\section*{Spin coherent states: overlap, completeness, scaling}

I measure $\mathbf J$ in units of $\hbar$ and fix the phase by
\begin{equation}
|\mathbf n\rangle=R(\mathbf n)|j,j\rangle,\qquad R(\mathbf n)=e^{-i\phi J_z}e^{-i\theta J_y}e^{i\phi J_z}.
\end{equation}
My model is a Gd$^{3+}$ dopant in a gate oxide, its state space taken as one multiplet with given spin $j=S=7/2$.

\subsection*{Two results}
For $j\ge 1/2$, $|j,j\rangle$ is a product of $2j$ up spins. Each rotates into $\cos\frac{\theta}{2}|{\uparrow}\rangle+e^{i\phi}\sin\frac{\theta}{2}|{\downarrow}\rangle$, so
\begin{equation}
\langle\mathbf n_1|\mathbf n_2\rangle=\Big[\cos\tfrac{\theta_1}{2}\cos\tfrac{\theta_2}{2}+\sin\tfrac{\theta_1}{2}\sin\tfrac{\theta_2}{2}\,e^{i(\phi_2-\phi_1)}\Big]^{2j}.
\end{equation}
With $\mathbf n_1\cdot\mathbf n_2=\cos\Theta$, the squared modulus is
\begin{equation}
P=\Big(\frac{1+\mathbf n_1\cdot\mathbf n_2}{2}\Big)^{2j}=\cos^{4j}\frac{\Theta}{2}.
\end{equation}
For completeness I expand the product in normalised symmetric states:
\begin{equation}
|\mathbf n\rangle=\sum_{k=0}^{2j}\binom{2j}{k}^{1/2}\cos^{2j-k}\tfrac{\theta}{2}\,\sin^{k}\tfrac{\theta}{2}\;e^{ik\phi}|j,j-k\rangle .
\end{equation}
The $\phi$ integral of $|\mathbf n\rangle\langle\mathbf n|$ removes off-diagonal terms. With $y=\sin^2(\theta/2)$, each diagonal term gives
\begin{equation}
4\pi\binom{2j}{k}\int_0^1 y^k(1-y)^{2j-k}dy=\frac{4\pi}{2j+1},
\end{equation}
hence
\begin{equation}
\frac{2j+1}{4\pi}\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|=\mathbf 1 .
\end{equation}

\subsection*{Dimensions}
$P$ is dimensionless and contains no $\hbar$, just $j$ and $\Theta$. The canonical pair $(\hbar j\cos\theta,\phi)$ spans an area $4\pi\hbar j$, or $2j$ cells of $2\pi\hbar$. The trace demands $2j+1$ states, a relative correction $1/(2j)$, which is 1/7 here.

\subsection*{Angle}
Near coincidence I expand the logarithm:
\begin{equation}
\ln P=-\frac{j\Theta^2}{2}-\frac{j\Theta^4}{48}+O(j\Theta^6).
\end{equation}
At fixed $u=\sqrt j\,\Theta$ and large $j$,
\begin{equation}
P=e^{-u^2/2}\Big[1-\frac{u^4}{48j}+O(j^{-2})\Big].
\end{equation}
Near the antipode, $\Theta=\pi-\delta$,
\begin{equation}
P=(\delta/2)^{4j}\big[1-j\delta^2/6+O(\delta^4)\big].
\end{equation}
I place the core edge at $P=1/e$:
\begin{equation}
\Theta_e=2\arccos e^{-1/(4j)}=\sqrt{\frac2j}\Big[1-\frac{1}{24j}+O(j^{-2})\Big].
\end{equation}
The quartic term in $\ln P$ reaches unit size at $\Theta_4=(48/j)^{1/4}$. For $j\ge1$, the antipodal correction does so at $\delta_*=\sqrt{6/j}$.

For the dopant, $\Theta_e=$ 42.8$^\circ$, $\Theta_4=$ 110$^\circ$ and $\pi-\delta_*=$ 105$^\circ$. At $\Theta=$ 30$^\circ$ I get $P=$ 0.6155; the Gaussian gives 0.6189, and its first correction brings it closer, to 0.6155. At $\delta=$ 30$^\circ$, $P=$ 6.05 × 10⁻⁹, against 5.97 × 10⁻⁹ from the corrected power law.

The exact $P$ follows the Gaussian $e^{-j\Theta^2/2}$ at small angles, then drops below it and approaches the power law $(\delta/2)^{4j}$ towards the antipode. The three are plotted against $\Theta=\pi-\delta$ at fixed $j=7/2$, with vertical lines at $\Theta_4$ and $\pi-\delta_*$. Around these two angles both leading forms lie visibly above the exact curve.

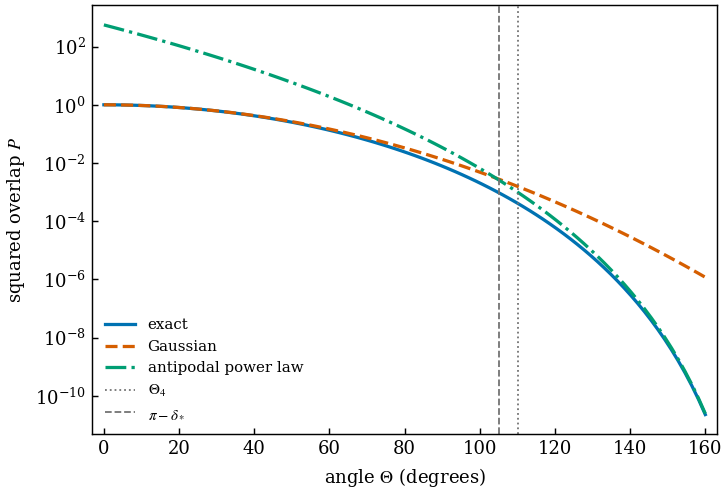

\subsection*{Spin}
At fixed $0<\Theta<\pi$,
\begin{equation}
P=e^{-j/j_c},\qquad j_c=-\frac{1}{4\ln\cos(\Theta/2)} .
\end{equation}
Continued to real $j$, this is $1-j/j_c+j^2/(2j_c^2)+\dots$ for $j\ll j_c$ and exponentially small for $j\gg j_c$. For perpendicular directions $j_c=$ 0.721, and the dopant has $P=$ 0.00781.

\subsection*{Phase}
For equal $\theta$ and small $\varphi=\phi_2-\phi_1$,
\begin{equation}
\ln\langle\mathbf n_1|\mathbf n_2\rangle=ij(1-\cos\theta)\varphi-\frac j4\sin^2\theta\,\varphi^2+O(\varphi^3).
\end{equation}
The phase is linear in $\varphi$, the loss of modulus quadratic.

\subsection*{Partial coverage}
If I integrate over a polar cap $\theta<\vartheta$, the diagonal element for $|j,j\rangle$ becomes
\begin{equation}
w=1-\cos^{4j+2}\frac{\vartheta}{2}=\frac{(2j+1)\vartheta^2}{4}\Big[1-\frac{(3j+1)\vartheta^2}{12}+O(\vartheta^4)\Big].
\end{equation}
Near full coverage, $\vartheta=\pi-\delta$, the deficit is $1-w=\sin^{4j+2}(\delta/2)$. One hemisphere gives the dopant $w=$ 0.9961.